Question: How much bandwidth does a 3 dB coupler lose at a later half-power point?

I need a directional coupler that divides power equally at λ₀ = 1310 nm and is used across the O band, from 1260 nm to 1360 nm. Equal splitting recurs along the length, at κL = (2m+1)π/4 with m = 0, 1, 2, …, where κ is the coupling coefficient. I want to know what the order m costs.

As a model of silicon nitride guides in oxide I take two identical parallel slabs with these assumed parameters: core index n₁ = 2.0, cladding index n₂ = 1.45, slab width w = 300 nm and gap g = 600 nm. The indices are taken as independent of wavelength. The light is TE polarised, with its electric field parallel to the slab faces. The coupler is a uniform section of length L, without loss or reflection and without coupling outside that section. Unit power enters one guide.

For m = 0, 1 and 2, with this cross-section kept fixed:

(a) How long is the coupler?
(b) What is the splitting error at the band edges?
(c) Over what wavelength interval does the cross power stay within ε = 0.05 of one half?

Answer

The error is set by the accumulated phase κL and by the logarithmic slope s = d ln κ/dλ at λ₀. I first derive the error in terms of these two quantities, then obtain κ and s from your slab model. All numerical results belong to that model.

1. Power transfer

Let fields vary as exp[i(βz − ωt)]. Identical guides are synchronous, meaning that they have the same propagation constant when isolated. Together they carry an even and an odd supermode, with propagation constants βₑ and βₒ. Define

κ = (βₑ − βₒ)/2,  βₐ = (βₑ + βₒ)/2.

Assume weak coupling, so that the mode of either guide is the sum or the difference of the normalised supermodes, divided by √2. Light launched in guide 1 then excites both equally. After a length L the amplitudes in the two guides are

a₁ = [exp(iβₑL) + exp(iβₒL)]/2 = exp(iβₐL) cos κL,
a₂ = [exp(iβₑL) − exp(iβₒL)]/2 = i exp(iβₐL) sin κL.

The cross power is P = |a₂|² = sin² κL. Writing κ₀ = κ(λ₀), it equals one half at λ₀ for the lengths

Lₘ = (2m+1)π/(4κ₀).  (1)

2. The wavelength error

Define the splitting error as ΔP = P − 1/2. The difference between the cross and through powers is then 2ΔP.

At another wavelength write κ = κ₀(1 + η), so that 2κLₘ = (2m+1)(π/2)(1 + η). Use ΔP = −(1/2) cos 2κLₘ, and note that at the angle (2m+1)π/2 the cosine is zero and the sine is (−1)ᵐ. The addition theorem gives

ΔP = (−1)ᵐ (1/2) sin[(2m+1)(π/2)η].  (2)

To first order in Δλ = λ − λ₀ we have η = sΔλ, and the sine can be replaced by its argument:

ΔP = (−1)ᵐ (2m+1)(π/4) s Δλ.  (3)

The premises of this step are that κ is linear in λ over the interval and that (2m+1)(π/2)|sΔλ| ≪ 1.

Requiring |ΔP| ≤ ε on both sides of λ₀ gives the full bandwidth

Bₘ = 8ε/[(2m+1)π|s|].  (4)

The slope s depends on the cross-section and not on L. At fixed cross-section the error therefore grows as 2m+1 and the bandwidth falls as 1/(2m+1): the same fractional change of κ acts on a phase that is 2m+1 times larger.

3. The coupling coefficient of the slabs

Let k = 2π/λ, with λ the vacuum wavelength, and define

h² = n₁²k² − β²,  γ² = β² − n₂²k²,  K² = h² + γ² = (n₁² − n₂²)k².

Measure x from the middle of the gap. The field varies as cosh γx (even) or sinh γx (odd) in the gap, oscillates with wavenumber h in the cores, and decays as exp(−γ|x|) outside. For TE light E and dE/dx are continuous. For the slab at positive x, the ratio (dE/dx)/E must therefore be −γ at the outer face and tγ at the inner face, where t = tanh(γg/2) for the even mode and t = coth(γg/2) for the odd mode. For the lowest pair of modes this requires

hw = arctan(γ/h) + arctan(tγ/h).  (5)

An isolated slab has t = 1, so it obeys F(β) = 0, where F = hw − 2 arctan(γ/h).

For exp(−γg) ≪ 1, expand t ≈ 1 ∓ 2 exp(−γg), with the upper sign for the even mode. Equation (5) becomes

F(β) = ∓2hγ exp(−γg)/K².

Since dh/dβ = −β/h and dγ/dβ = β/γ, the derivative of F is

dF/dβ = −(β/h)(w + 2/γ).

Dividing the first expression by the second shows that the supermodes lie at β ± κ, with

κ = 2h²γ² exp(−γg)/(βK²p),  p = 2 + γw.  (6)

Here and below h, γ and β are those of the isolated slab.

4. Its logarithmic slope

Write D = k d/dk = −λ d/dλ. With constant indices, DK = K. Applying D to h² + γ² = K² and to F = 0 gives

h Dh + γ Dγ = K²,
w Dh = 2(h Dγ − γ Dh)/K².

The solution of this pair is

Dh = 2h/p,  Dγ = γ + h²w/p.

The definition of γ also gives β Dβ = n₂²k² + γ Dγ. Now take the logarithm of (6) and apply −D:

λs = 2 + (n₂²k² + γ Dγ)/β² − 4/p + (g + w/p − 2/γ) Dγ.  (7)

5. Numbers

At λ₀, k = 4.796 µm⁻¹ and K = 6.607 µm⁻¹. With u = hw/2, the condition F = 0 reads u = (Kw/2) cos u. Its root is u = 0.7351, which gives

h = 4.901 µm⁻¹,  γ = 4.431 µm⁻¹,  β = 8.246 µm⁻¹,
p = 3.329,  exp(−γg) = 0.0700,  Dγ = 6.595 µm⁻¹.

Equations (6) and (7) then yield

κ₀ = 0.0551 µm⁻¹,
λ₀s = 2 + 1.141 − 1.201 + 1.575 = 3.514,
s = 0.00268 nm⁻¹.

As a check of the weak-coupling expansion, solving (5) numerically for both supermodes, with s taken as a central difference between the wavelengths λ₀(1 ± 0.001), gives κ₀ = 0.0556 µm⁻¹ and s = 0.00273 nm⁻¹. The results below use (6) and (7).

(a) From (1), the lengths are

L₀ = 14.2 µm,  L₁ = 42.7 µm,  L₂ = 71.2 µm.

(b) The band edges lie at Δλ = ±50 nm, so |sΔλ| = 0.00268 nm⁻¹ × 50 nm = 0.134. Equation (3) gives

m = 0: |ΔP| = 0.105
m = 1: |ΔP| = 0.316
m = 2: |ΔP| = 0.527

Because s is positive, the cross power rises with wavelength at λ₀ for even m and falls for odd m.

The value for m = 2 exceeds 1/2, the largest error that (2) allows. There (2m+1)(π/2)|sΔλ| = 1.05, which violates the small-angle premise of (3). To avoid the expansion in Δλ, evaluate (6) at the edges. This gives η = −0.132 at 1260 nm and η = 0.135 at 1360 nm. Equation (2) then gives the errors at the short and the long edge, in that order:

m = 0: ΔP = -0.103 and 0.106
m = 1: ΔP = 0.292 and -0.298
m = 2: ΔP = -0.431 and 0.437

(c) From (4), B₀ = 8 × 0.05/(π × 0.00268 nm⁻¹), and the three bandwidths are

B₀ = 47.5 nm,  B₁ = 15.8 nm,  B₂ = 9.49 nm.

These can also be checked without expanding in Δλ. By (2), the window around λ₀ ends where

η = ±2 arcsin(2ε)/[(2m+1)π].

Solving for the two wavelengths with (6) gives widths of 47.6 nm, 15.8 nm and 9.51 nm, each within one per cent of (4). The small-angle premise holds equally well for every order here, because at the ends of the window the argument of the sine in (2) has magnitude arcsin 2ε = 0.100, independent of m.

Even the shortest coupler of this cross-section meets your tolerance over just 47 per cent of the 100 nm band. The order m = 1 keeps one third of that interval, and m = 2 keeps one fifth.

Compared with m = 0, the orders m = 1 and 2 pass through the tolerance window |ΔP| ≤ 0.05 three and five times as steeply, and so stay inside it for only 15.8 nm and 9.51 nm instead of 47.6 nm. The curves show ΔP across the O band from (2) and (6), with w = 300 nm, g = 600 nm and each length held at its value from (a). The linear form (3), drawn for m = 2, follows the full curve within the window but overstates the error at the band edges.

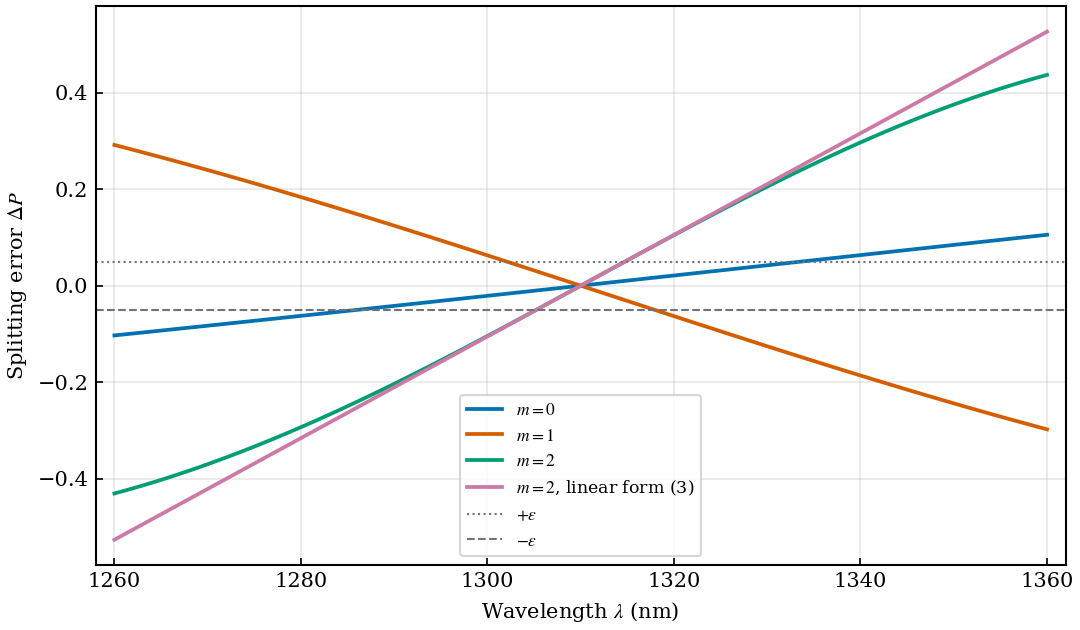

